\section*{Ohnishi number of a copolymer: scaling, limits and crossovers}

\subsection*{1. From an ion budget to a dimensionless number}

A polymer film is etched steadily by ions. Its repeat unit contains $N_C$ carbon, $N_H$ hydrogen and $N_O$ oxygen atoms, and no others, so $N=N_C+N_H+N_O$. The model has three premises:
\begin{itemize}
\item Each oxygen atom pairs with one carbon atom, and the pair leaves without drawing on the ion budget. The number of limiting carbon atoms is $D=N_C-N_O$, with $D>0$.
\item Each ion removes $Y$ limiting carbon atoms on average. All other atoms leave along with them.
\item The ion flux $J$, the yield $Y$ and the total atom density $n$ are the same for all compositions compared.
\end{itemize}

\textbf{Predict.} The etch rate $v$ is a length per time, $J$ a number per area and time, and $n$ a number per volume. Which combination of the three has no dimension?

It is $vn/J$. Dimensional analysis therefore gives $vn/J=f(Y,N_C,N_H,N_O)$. Describing the same chain by a repeat unit twice as long doubles every count but leaves the film unchanged, so $f$ depends on the counts through their ratios.

The ion budget fixes $f$. The film holds $nD/N$ limiting carbon atoms per volume, and the advancing surface uses them up at the rate $vnD/N$ per area. Setting this equal to the supply $JY$ gives
\begin{equation}
v=\frac{JY}{n}\,\Omega,\qquad \Omega=\frac{N}{N_C-N_O}.
\end{equation}
Here $\Omega$ is the Ohnishi number. In $J$, $Y$ and $n$ the rate is a pure power law with exponents $1$, $1$ and $-1$, so these three parameters have no crossover. All crossovers sit in $\Omega$.

\subsection*{2. The mixing rule}

Let $x_i$ be the mole fraction of repeat unit $i$ in a long random copolymer, with end groups left out of the count.

\textbf{Predict.} Should you average the ratios $\Omega_i$, or the counts?

The budget compares all atoms with all limiting carbon atoms, so numerator and denominator are summed separately:
\begin{equation}
\Omega=\frac{\sum_i x_iN_i}{\sum_i x_i(N_{C,i}-N_{O,i})}=\frac{\sum_i x_iD_i\,\Omega_i}{\sum_i x_iD_i}.
\end{equation}
The second form follows from $N_i=D_i\Omega_i$. The separate Ohnishi numbers are thus weighted by limiting carbon, $x_iD_i$, and not by mole fraction $x_i$.

Take styrene (S, C$_8$H$_8$) and methyl methacrylate (M, C$_5$H$_8$O$_2$), with 30 mole percent styrene:

\begin{center}
\begin{tabular}{lccc}
 & $N$ & $D$ & $\Omega$\\ \hline
styrene unit & 16 & 8 & 2.00\\
methyl methacrylate unit & 15 & 3 & 5.00\\
copolymer average & 15.3 & 4.50 & 3.40
\end{tabular}
\end{center}

The mole-weighted mean of the separate numbers would be 4.10, which is 20.6 percent above the copolymer value.

\subsection*{3. One variable for two parameters}

Let $x$ be the styrene fraction, $r=D_S/D_M$ and $\Delta=\Omega_M-\Omega_S$. Define the reduced number $u=(\Omega-\Omega_S)/\Delta$, which is 1 for pure M and 0 for pure S. The mixing rule becomes
\begin{equation}
u=\frac{1-x}{1-x+rx}=\frac{q}{1+q},\qquad q=\frac{1-x}{rx}.
\end{equation}
The group $q$ is the limiting carbon supplied by M divided by that supplied by S. At fixed $\Omega_S$ and $\Omega_M$, composition and carbon ratio act through $q$ alone.

\textbf{Predict.} Where does control pass from one component to the other?

At $q=1$, where both supply equal amounts of limiting carbon and $u=1/2$. This gives a crossover composition at fixed $r$ and a crossover ratio at fixed $x$:
\begin{equation}
x^*=\frac{1}{1+r},\qquad r^*=\frac{1-x}{x}.
\end{equation}
For this pair $r=2.67$ and $x^*=0.273$. The setting, $x=0.3$, lies slightly on the styrene side, with $q=0.875$. Viewed the other way, $r^*=2.33$ at this composition, and the actual $r$ is larger.

The crossover has a width. Since $x=1/(1+rq)$, the range from $u=3/4$ ($q=3$) to $u=1/4$ ($q=1/3$) runs from $x=0.111$ to $x=0.529$.

\subsection*{4. Small and large styrene fraction}

\textbf{Predict.} A little styrene is added to pure M. Is the initial slope of $\Omega$ equal to $-\Delta$, as a mole-weighted mean would have it?

Expanding $u$ about $x=0$ gives
\begin{equation}
\Omega=\Omega_M-\Delta\left[rx-r(r-1)x^2+\dots\right].
\end{equation}
The slope is $-r\Delta$: each styrene unit counts $r$ times, because it brings $r$ times as much limiting carbon. At the other end, with $y=1-x$,
\begin{equation}
\Omega=\Omega_S+\Delta\left[\frac{y}{r}+\frac{(r-1)y^2}{r^2}+\dots\right].
\end{equation}
A little M in pure S is diluted by the factor $1/r$.

For $r\neq1$ the two tangents meet where $1-rx=(1-x)/r$. The solution is $x=1/(1+r)$, the same $x^*$ as before. At that point both tangents give $u=1/(1+r)$, whereas the full curve gives $1/2$.

How far does each tangent reach? Subtracting it from the full expression leaves the errors in $u$ without further expansion:
\begin{equation}
e_M=\frac{r(r-1)x^2}{1+(r-1)x},\qquad e_S=\frac{(r-1)y^2}{r\,[\,r-(r-1)y\,]}.
\end{equation}
For $r>1$ both are positive and grow with distance from their end. Allow an error of 0.1 in $\Omega$ and write $\epsilon$ for this error divided by $\Delta$. With $k=r-1$, solving the two quadratics gives
\begin{equation}
x_M=\frac{\epsilon k+\sqrt{\epsilon^2k^2+4rk\epsilon}}{2rk},\qquad
y_S=\frac{r\left(-\epsilon k+\sqrt{\epsilon^2k^2+4k\epsilon}\right)}{2k}.
\end{equation}
The M tangent serves up to $x=0.0931$, and the S tangent from $x=0.665$ upward. The setting lies between the two windows.

The plot below shows $\Omega$ against the styrene fraction for this pair, with $r=2.67$, $\Omega_S=2.00$ and $\Omega_M=5.00$ held fixed; each tangent is drawn from its own end to the meeting point $x^*$. The full curve leaves both tangents smoothly and stands farthest above them at $x^*$. Between the pure components it stays below the straight line of the mole-weighted mean.

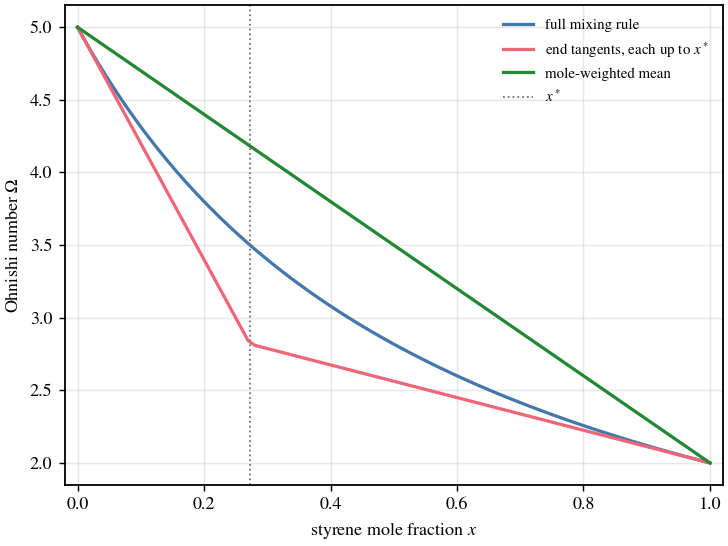

\subsection*{5. An expansion made for the crossover}

\textbf{Predict.} Neither end is close. Which variable treats S and M alike?

Exchanging the roles of S and M turns $q$ into $1/q$ and $u$ into $1-u$. With $s=\ln q$ this reads $u(-s)=1-u(s)$, so $u-1/2$ is odd in $s$ and its even powers vanish:
\begin{equation}
u=\frac{1}{1+e^{-s}}=\frac12+\frac{s}{4}-\frac{s^3}{48}+\dots
\end{equation}
Here $s=-0.134$. The expansions compare as follows at $x=0.3$:

\begin{center}
\begin{tabular}{lc}
expansion & $\Omega$\\ \hline
about pure M, through $x$ & 2.60\\
about pure M, through $x^2$ & 3.80\\
about pure S, through $y$ & 2.79\\
about pure S, through $y^2$ & 3.13\\
about the crossover, through $s$ & 3.3999\\
full mixing rule & 3.4000
\end{tabular}
\end{center}

The linear crossover formula is closer to the full rule than any of the four end expansions.

\subsection*{6. Small, unit and large carbon ratio}

Now hold $x$, $\Omega_S$ and $\Omega_M$ fixed, with $0<x<1$, and vary $r$. The three regimes are
\begin{align}
r\to0:\quad & u=1-\frac{rx}{1-x}+\dots\\
r\to1:\quad & u=(1-x)-(r-1)x(1-x)+\dots\\
r\to\infty:\quad & u=\frac{1-x}{rx}-\left(\frac{1-x}{rx}\right)^2+\dots
\end{align}
The component with far more limiting carbon sets the copolymer value. The mole-weighted mean, $u=1-x$, is the case $r=1$.

\textbf{Predict.} At which composition is the mole-weighted mean most wrong: at $x=1/2$?

Its excess over the mixing rule is
\begin{equation}
\delta u=\frac{(r-1)x(1-x)}{1+(r-1)x}.
\end{equation}
Setting the derivative to zero gives $1-2x-(r-1)x^2=0$, so for $r>1$
\begin{equation}
x_m=\frac{1}{1+\sqrt r},\qquad \delta u_{\max}=\frac{\sqrt r-1}{\sqrt r+1}.
\end{equation}
The maximum lies below $x=1/2$. For this pair it falls at $x_m=0.380$, where the excess in $\Omega$ is 0.721. In the setting the excess is 0.700.

\subsection*{7. Oxygen and hydrogen content}

Use the copolymer-averaged counts to define $z=N_O/N_C$ and $\eta=N_H/N_C$. Dividing the Ohnishi number through by $N_C$ gives
\begin{equation}
\Omega=\frac{1+\eta+z}{1-z}=\frac{2+\eta}{1-z}-1,\qquad 0\le z<1.
\end{equation}

\textbf{Predict.} Oxygen raises the atom count and also removes limiting carbon. What is the initial slope in $z$?

It has one part from each effect, $1$ and $1+\eta$:
\begin{align}
z\to0:\quad & \Omega=(1+\eta)+(2+\eta)z+\dots\\
z\to1:\quad & \Omega=\frac{2+\eta}{1-z}-1.
\end{align}
The second line has the pole as its leading term and $-1$ as its whole correction. Define the crossover as the point where oxygen has doubled the oxygen-free value $1+\eta$. Then $(2+\eta)z/(1-z)=1+\eta$, and
\begin{equation}
z^*=\frac{1+\eta}{3+2\eta}.
\end{equation}
In the setting $z=0.237$ and $z^*=0.412$, so the copolymer is on the oxygen-poor side.

In $\eta$ the number is linear. For small $\eta$ it tends to $(1+z)/(1-z)$, with correction $\eta/(1-z)$. For large $\eta$ these two terms exchange roles. They are equal at $\eta^*=1+z$. The setting has $\eta=1.36$ against $\eta^*=1.24$, so the hydrogen term is the larger one.

\subsection*{8. Back to a rate}

Choose a model etch with assumed flux $J=50$ ions per nm$^2$ and second, assumed yield $Y=0.5$ and assumed atom density $n=100$ per nm$^3$. The velocity scale is $JY/n=0.250$ nm/s.

\textbf{Predict.} What are the model's etch rates for pure S, the copolymer and pure M?

Multiply by the respective Ohnishi numbers: 0.500, 0.850 and 1.25 nm/s. The mole-weighted mean would give 1.02 nm/s for the copolymer. The rates depend on the assumed values, but their ratios do not, because $JY/n$ cancels.